Gold solubility in liquid tin saturated with AuSn₄: response to a change

The question

Liquid tin at 510 K and fixed pressure is in equilibrium with crystals of AuSn₄. How does the mole fraction of dissolved gold respond, in sign and size, when one of the following is changed and the rest is kept?

(a) The temperature is raised by 10 K.
(b) The temperature is lowered by 10 K.
(c) The amount of undissolved AuSn₄ is doubled.
(d) Part of the tin in the liquid is replaced by an inert component Q.
(e) The large crystals are replaced by spheres of radius 50 nm.

The liquid is a model with two assumed parameters: a gold mole fraction x₀ = 0.05 at saturation at 510 K, and an enthalpy of dissolution ΔH = 40 kJ per mole of AuSn₄ formula units. The numbers below belong to this model. In every case some AuSn₄ remains undissolved, no other solid forms, and AuSn₄ has fixed composition.

The solubility product

For a compound MₘSnₙ the dissolution reaction is

MₘSnₙ(solid) → m M(dissolved) + n Sn(liquid).

At equilibrium the molar Gibbs energy of the compound equals the sum of the chemical potentials of what it releases:

μ_c = m μ_M + n μ_Sn.

Let M obey Henry's law and tin obey Raoult's law:

μ_M = μ_M^∞ + RT ln x_M,  μ_Sn = μ_Sn* + RT ln x_Sn.

Here μ_Sn* refers to pure liquid tin, and μ_M^∞ is the Henry's-law reference value, which depends on temperature but not on x_M. Insertion gives

x_M^m x_Sn^n = K(T) = exp[−ΔG°/(RT)],  ΔG° = m μ_M^∞ + n μ_Sn* − μ_c.

This K is the solubility product. The Gibbs–Helmholtz relation turns its temperature dependence into

d ln K/dT = ΔH/(RT²),

where ΔH is the enthalpy absorbed when one mole of formula units dissolves in so much liquid tin that M stays infinitely dilute. It includes the enthalpy needed to bring the n moles of tin from the compound into the liquid. If ΔH does not depend on temperature, integration from T₀ to T gives

K(T) = K(T₀) exp[−(ΔH/R)(1/T − 1/T₀)].

In the dilute limit x_Sn tends to 1, so x_M^m = K and

x_M ∝ exp[−ΔH/(mRT)].

The divisor m appears because one formula unit releases m atoms of M. For AuSn₄, m = 1 and n = 4, so the full ΔH per formula unit stands in the exponent. An enthalpy quoted per mole of atoms must first be multiplied by 5.

One equation for all changes

In the binary liquid x_Sn = 1 − x, where x is the mole fraction of gold. The reference state therefore has

K₀ = x₀(1 − x₀)⁴ = 0.0407.

Each change in the list can be written as a factor f on the right-hand side:

x(1 − x)⁴ = f K₀.

In the dilute limit this becomes x = f x₀. At finite gold content the tin factor adds a feedback. Dissolving more gold lowers the mole fraction of tin, and this lower fraction allows still more compound to dissolve. Differentiating the logarithm of the equation gives its strength:

d ln x/d ln f = A(x) = (1 − x)/(1 − 5x).

For 0 < x < 1/5, A is larger than 1 and increases with x. At the reference composition A = 1.27. The left-hand side x(1 − x)⁴ rises from zero to its maximum at x = 1/5, the composition of the compound. On the tin-rich side there is thus one solution for each f K₀ below that maximum, and all the cases here meet this condition.

Prediction by reasoning

(a) Heating. Dissolution absorbs heat, since ΔH is positive. Heating therefore favours dissolution: f exceeds 1 and x rises. For a small step, ln f ≈ ΔH ΔT/(RT₀²) = 0.185. The feedback multiplies this by A, so the estimated change in ln x is 0.234.

(b) Cooling. The sign reverses. Gold leaves the liquid as AuSn₄, and each gold atom takes four tin atoms with it. The liquid shrinks as it loses gold, so the fraction of the gold that crystallises must exceed the relative fall in x.

(c) More compound. The molar Gibbs energy μ_c of large crystals does not depend on how many of them are present. Neither K nor the activities in the equilibrium condition acquire a new factor. Hence f = 1 and x stays at x₀.

(d) Replacement of tin. Let Q make up an assumed fraction y = 0.05 of all atoms other than gold in the final saturated liquid. Q does not enter AuSn₄, leaves the Henry's-law reference value of gold unchanged, and leaves tin obeying Raoult's law. Tin is a product of the dissolution reaction, so lowering its activity draws more compound into the liquid. Its activity enters to the fourth power. A small replacement y therefore raises the product available to gold by a relative amount of about 4y = 0.2, before feedback.

(e) Small crystals. Dissolving a sphere removes interface, and with it interfacial energy. The small crystal therefore has the higher molar Gibbs energy and the higher solubility. The effect on ln f is inversely proportional to the radius.

Calculation

(a) At 520 K,

f = exp[−(ΔH/R)(1/T − 1/T₀)] = 1.20.

The dilute law gives x = f x₀ = 0.0599. Solving x(1 − x)⁴ = f K₀ gives x = 0.0635, a rise of 26.9 percent. The difference between the two values is the feedback from the tin factor.

(b) At 500 K the same formula gives f = 0.828. The dilute law yields x = 0.0414, and the full product yields x = 0.0396. The mole fraction falls by 20.7 percent.

The amount of new AuSn₄ follows from a balance of atoms. Start with one mole of atoms in the saturated liquid at T₀, and let p moles of formula units crystallise. The liquid then holds x₀ − p moles of gold in 1 − 5p moles of atoms, so

x = (x₀ − p)/(1 − 5p),  p = (x₀ − x)/(1 − 5x).

This gives p = 0.0129 mol. The crystallised share of the gold is p/x₀, or 25.8 percent. It is larger than the relative fall in x, as predicted.

The rise in (a) is larger than the fall in (b), although |ln f| is slightly larger for cooling. The reason is the slope dx/d ln f = x(1 − x)/(1 − 5x), which increases with x. The liquid responds more strongly on the gold-richer side of the reference state.

(c) With f = 1 the equation returns x = x₀ = 0.05. The response is zero.

(d) The mole fraction of tin is now x_Sn = (1 − y)(1 − x). The equilibrium condition becomes

x(1 − y)⁴(1 − x)⁴ = K₀,

which means

f = (1 − y)⁻⁴ = 1.23.

The dilute law gives x = 0.0614. The full product gives x = 0.0656, a rise of 31.2 percent.

(e) Let the interface between crystal and liquid have an isotropic energy γ per area, and let the compound be incompressible with molar volume V_c. For a sphere of radius r,

dA_s/dV = (8πr dr)/(4πr² dr) = 2/r,

where A_s is the surface area and V the volume. One mole of compound thus has its Gibbs energy raised by 2γV_c/r at fixed liquid pressure. The equilibrium condition gives

f = exp[2γV_c/(rRT₀)].

With an assumed γ = 0.1 J/m² and an assumed V_c = 75 cm³/mol, f = 1.07. The dilute law gives x = 0.0537, and the full product gives x = 0.0548. The rise is 9.51 percent. This is the gold content in equilibrium with spheres held at the stated radius.

Comparison

Change | f | x, dilute law | x, full product | change of x in percent
(a) heating | 1.20 | 0.0599 | 0.0635 | 26.9
(b) cooling | 0.828 | 0.0414 | 0.0396 | −20.7
(c) more AuSn₄ | 1 | 0.05 | 0.05 | 0
(d) inert component | 1.23 | 0.0614 | 0.0656 | 31.2
(e) small spheres | 1.07 | 0.0537 | 0.0548 | 9.51

The dilute law gives the correct sign in each case. It understates the size of every nonzero response, because A is larger than 1 over the whole range between the initial and final compositions.

The mole fraction x of dissolved gold is plotted against the factor f for the full product and for the dilute law, with x₀ = 0.05 held fixed; the points mark, from left to right, cases (b), (c), (e), (a) and (d). The two curves cross at f = 1, and the full product lies below the dilute law to the left of the crossing and above it to the right. The gap widens towards larger f as the feedback from the tin factor grows.

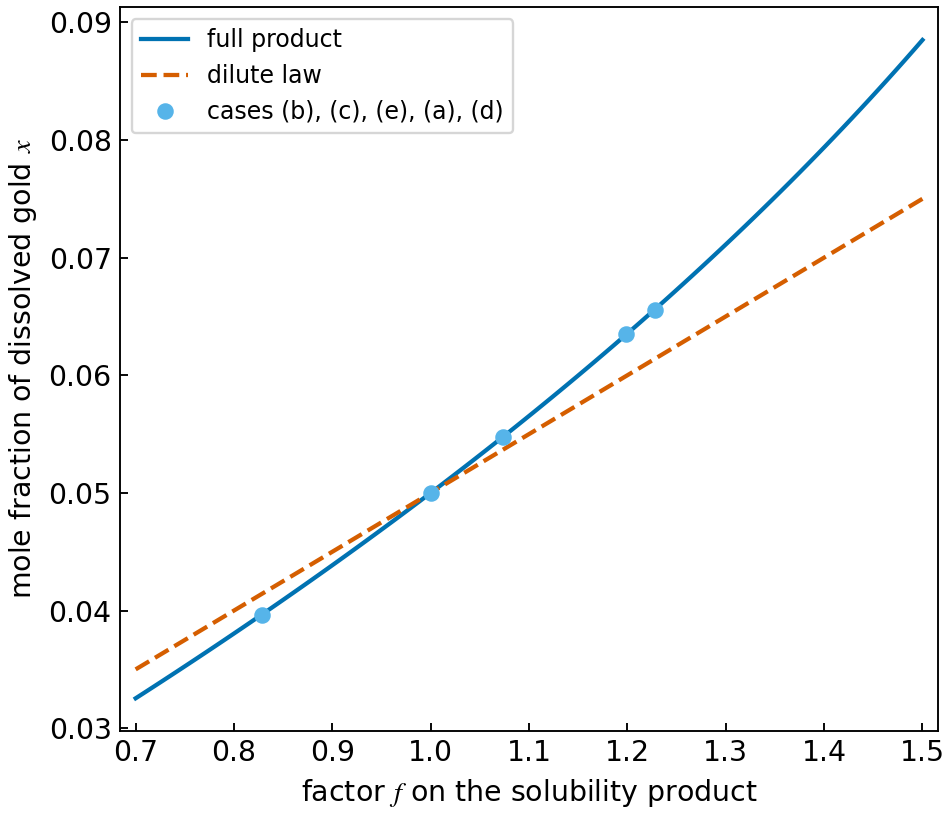

Two changes that cancel

The factors also show how a change of temperature can offset the inert component. The gold content stays at x₀ when the product of the two factors is 1:

exp[−(ΔH/R)(1/T − 1/T₀)] (1 − y)⁻⁴ = 1.

Taking the logarithm and solving for T gives

1/T = 1/T₀ − (4R/ΔH) ln(1 − y).

Since ln(1 − y) is negative, T lies below T₀. For y = 0.05 the result is T = 499.1 K, a reduction of 10.9 K. At this temperature the smaller solubility product is matched by the smaller tin activity, and the saturated liquid again contains the gold mole fraction 0.05.